JOHNSON NOISE TEMPERATURE OF A JOULE-HEATED DIFFUSIVE CONDUCTOR

STATEMENT

A conductor of resistance R joins two ideal contacts, both at temperature T₀, and carries a steady current I = V/R with V > 0. The Joule power is P = VI = V²/R.

Premises:
• The electrons at each point are in local equilibrium at a temperature T.
• They lose heat only by electronic conduction to the contacts, with thermal conductivity κ = LσT.
• The conductivity σ does not depend on temperature, and thermoelectric terms are zero.
• The Lorenz factor is L = rL₀, with L₀ = (π²/3)(kB/e)² and a constant Lorenz ratio r.

Conventions: spectral densities S are one-sided, e > 0, and noise is taken in the classical low-frequency limit. The noise temperature is defined by S_I = 4kB T_N/R, where S_I is the current noise between short-circuited terminals.

Results, with y = V/(2T₀√L):

(a) T_N = (T₀/2)[1 + (1 + y²) arctan(y)/y].
(b) Weak heating, y ≪ 1: T_N = T₀ + PR/(12LT₀).
(c) Large bias, y ≫ 1: S_I = [√3/(4√r)]·2eI, which is (√3/4)·2eI for r = 1.
(d) Results (a) to (c) hold for every two-terminal shape.
(e) A noise reading of bandwidth B and duration τ has the standard error δT = (T_N + T_amp)/√(Bτ), where T_amp is the noise temperature of the amplifier.

The problems below prove these results in turn and then use them to find an unknown r.

PROBLEM 1. TEMPERATURE PROFILE OF A UNIFORM STRIP

Find T(x) in a uniform strip with contacts at x = 0 and x = ℓ.

Solution. The profile is

T(x)² = T₀² + (V²/L)(x/ℓ)(1 − x/ℓ).

Proof. The field has magnitude V/ℓ. In the steady state, conduction removes the Joule heat:

d/dx(LσT dT/dx) + σV²/ℓ² = 0.

Since T dT/dx = ½ d(T²)/dx, this becomes

d²(T²)/dx² = −2V²/(Lℓ²).

Two integrations with T = T₀ at both ends give the profile. The maximum lies at x = ℓ/2, where T² = T₀² + V²/(4L) = T₀²(1 + y²).

PROBLEM 2. NOISE TEMPERATURE OF THE STRIP

Express T_N through T(x) and evaluate it at any bias.

Solution. The noise temperature is the resistance-weighted mean

T_N = (1/R) ∫ T dR,

and its value is result (a).

Proof. A slice of resistance dR at temperature T has the open-circuit voltage noise 4kB T dR. The slices are in series and fluctuate independently, so S_V = 4kB ∫ T dR. Short-circuiting the terminals gives S_I = S_V/R², and the definition of T_N yields the mean.

In the uniform strip dR = R du with u = x/ℓ. Put s = 2u − 1, so that u(1 − u) = (1 − s²)/4. The profile becomes T = T₀√(1 + y² − y²s²), which is even in s. Hence

T_N = T₀ ∫₀¹ √(1 + y² − y²s²) ds.

Substitute s = (√(1 + y²)/y) sin θ. The upper limit has sin θ = y/√(1 + y²), that is, θ = arctan y. Then

T_N = T₀ [(1 + y²)/y] ∫₀^(arctan y) cos²θ dθ
= (T₀/2) [(1 + y²)/y] [arctan y + y/(1 + y²)],

which is result (a).

PROBLEM 3. WEAK HEATING AND LARGE BIAS

Find the two limits of result (a).

Solution. They are results (b) and (c).

Proof for y ≪ 1. With arctan(y)/y = 1 − y²/3 + O(y⁴),

(1 + y²) arctan(y)/y = 1 + 2y²/3 + O(y⁴).

Thus T_N = T₀(1 + y²/3) to order y². Inserting y² = V²/(4LT₀²) and V² = PR gives T_N = T₀ + PR/(12LT₀).

Proof for y ≫ 1. Here arctan y → π/2, so

T_N → πT₀y/4 = πV/(8√L).

With V = IR the noise is

S_I = 4kB T_N/R = πkB I/(2√L).

Now √L = √r·πkB/(√3 e), so S_I = √3 eI/(2√r) = [√3/(4√r)]·2eI.

The full result lies between its two limiting forms, below the weak-heating parabola and above the large-bias line. Plotted is T_N/T₀ against y, so that no other parameter has to be fixed. The parabola is 3.7 % too high at y = 1, and the line is 5.3 % too low at y = 4.

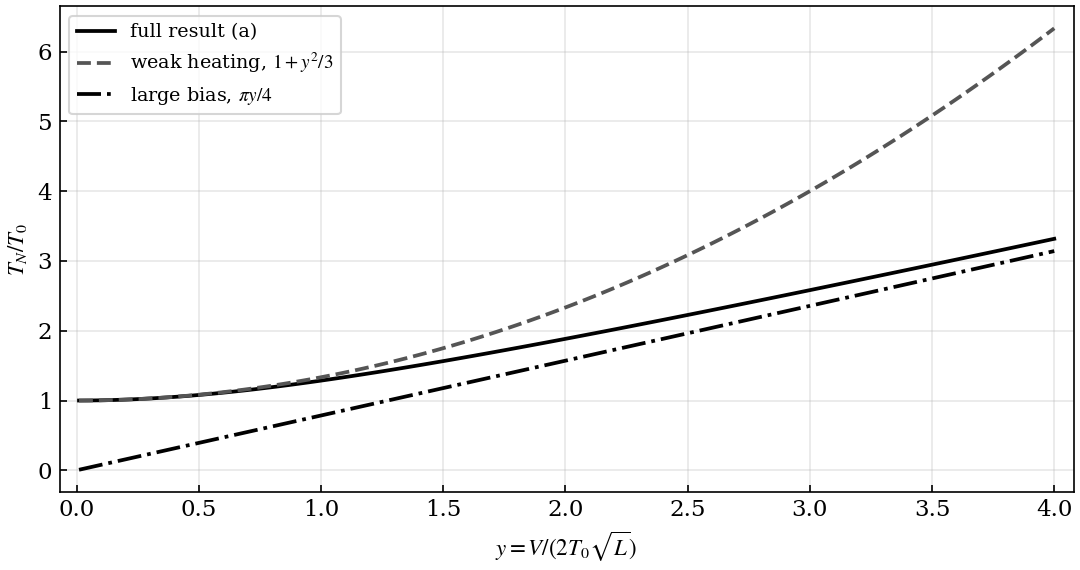

PROBLEM 4. ANY TWO-TERMINAL SHAPE

Let the conductor have any shape and a position-dependent σ. Its free boundary passes neither charge nor heat. Show that T_N is unchanged at given V, T₀ and L.

Solution. The electric potential φ takes the place of position:

T² = T₀² + φ(V − φ)/L,  T_N = (1/V) ∫₀^V T dφ.

With u = φ/V this is the integral of Problem 2, which proves result (d).

Proof of the profile. The potential obeys ∇·(σ∇φ) = 0, with φ = 0 and φ = V at the contacts. For the stated T²,

∇·(LσT∇T) = ½∇·[σ(V − 2φ)∇φ] = −σ|∇φ|²,

which is the heat balance. The contact temperatures are T₀, and no heat crosses the free boundary. The solution is unique: the difference w of two solutions for T² satisfies ∇·(σ∇w) = 0 with w = 0 at the contacts and no flux through the free boundary. Therefore ∫ σ|∇w|² dΩ = 0 and w = 0.

Proof of the weighting. Let j_s be the local random current density. Its components are independent, uncorrelated between points, and have spectral strength 4kB Tσ. Short-circuited terminals leave a fluctuating potential χ that vanishes at both contacts. The total fluctuation j = j_s − σ∇χ is divergence-free.

Multiply j by ∇φ and integrate over the conductor. The left side is V times the fluctuating current δI leaving at the contact φ = V. The term with χ integrates to zero, because χ vanishes at the contacts and σ∇φ has no normal component at the free boundary. Hence

δI = (1/V) ∫ j_s·∇φ dΩ,
S_I = (4kB/V²) ∫ Tσ|∇φ|² dΩ.

With R = V²/P, T_N = (1/P) ∫ Tσ|∇φ|² dΩ: each point is weighted by its Joule heat.

For any function F(φ), ∇·(Fσ∇φ) = F′σ|∇φ|². Gauss's theorem then gives

∫ F′(φ)σ|∇φ|² dΩ = I[F(V) − F(0)].

Choosing F′ = T and dividing by P = VI gives T_N = (1/V) ∫₀^V T dφ.

PROBLEM 5. RESOLUTION OF A NOISE READING

Gaussian noise with a flat spectrum in a band of width B is averaged for a time τ, with Bτ ≫ 1. The gain is constant and known. Find the standard error of T_N.

Solution. It is δT = (T_N + T_amp)/√(Bτ).

Proof. Fourier frequencies on an interval τ are spaced by 1/τ, so the band holds Bτ of them. Each has a sine and a cosine amplitude. In the limit of large Bτ these are N = 2Bτ independent Gaussian variables of equal variance.

For a Gaussian amplitude a of zero mean, ⟨a⁴⟩ = 3⟨a²⟩², so a² has variance 2⟨a²⟩². The mean of N such squares has the relative standard error √(2/N) = 1/√(Bτ). Sample and amplifier noise are independent, so the measured power is proportional to T_N + T_amp. This factor converts the relative error into δT.

PROBLEM 6. LORENZ RATIO OF GRAPHENE NEAR NEUTRALITY

A model graphene sheet near neutrality satisfies the premises above, with r unknown. The exercise sets T₀ = 60 K, R = 2000 Ω and P = 12 nW. The noise temperature rises by ΔT = 0.5 K when the power is switched on. The amplifier has T_amp = 20 K and B = 100 MHz, and the readings with and without power last τ = 10 s each. Find r and its statistical error, taking T₀, P and R as known.

Solution. The Lorenz ratio is r = 2.72 with standard error 0.020.

Proof. By Problem 4 the shape of the sheet is not needed. Result (b) gives the first estimate

r = PR/(12L₀T₀ΔT) = 2.73.

To include all orders in the heating, write result (a) as T_N = T₀g(y), with

g(y) = ½[1 + (1 + y²) arctan(y)/y].

The integral in Problem 2 shows that g increases with y, so g(y) = 1 + ΔT/T₀ has one positive root, y = 0.159. From the definition of y,

r = PR/(4L₀T₀²y²) = 2.72.

This value lies below the first estimate.

For the error, Problem 5 gives 2.55 mK for the reading with power and 2.53 mK for the reading without it. The two are independent, so their difference has the error

δ(ΔT) = 3.59 mK.

At fixed P, R and T₀, r is proportional to 1/y². To first order in the error,

δr/r = 2δy/y = 2δ(ΔT)/[T₀ y g′(y)] = 0.72 %.

The difference r − 1 is 88 standard errors, so these readings exclude r = 1 for the model sheet.

If r keeps this value up to large bias, result (c) gives S_I = F·2eI with F = √3/(4√r) = 0.263. For r = 1 the factor is √3/4 = 0.433. The larger Lorenz ratio lowers the noise because the same Joule heat leaves the sheet at a smaller temperature rise.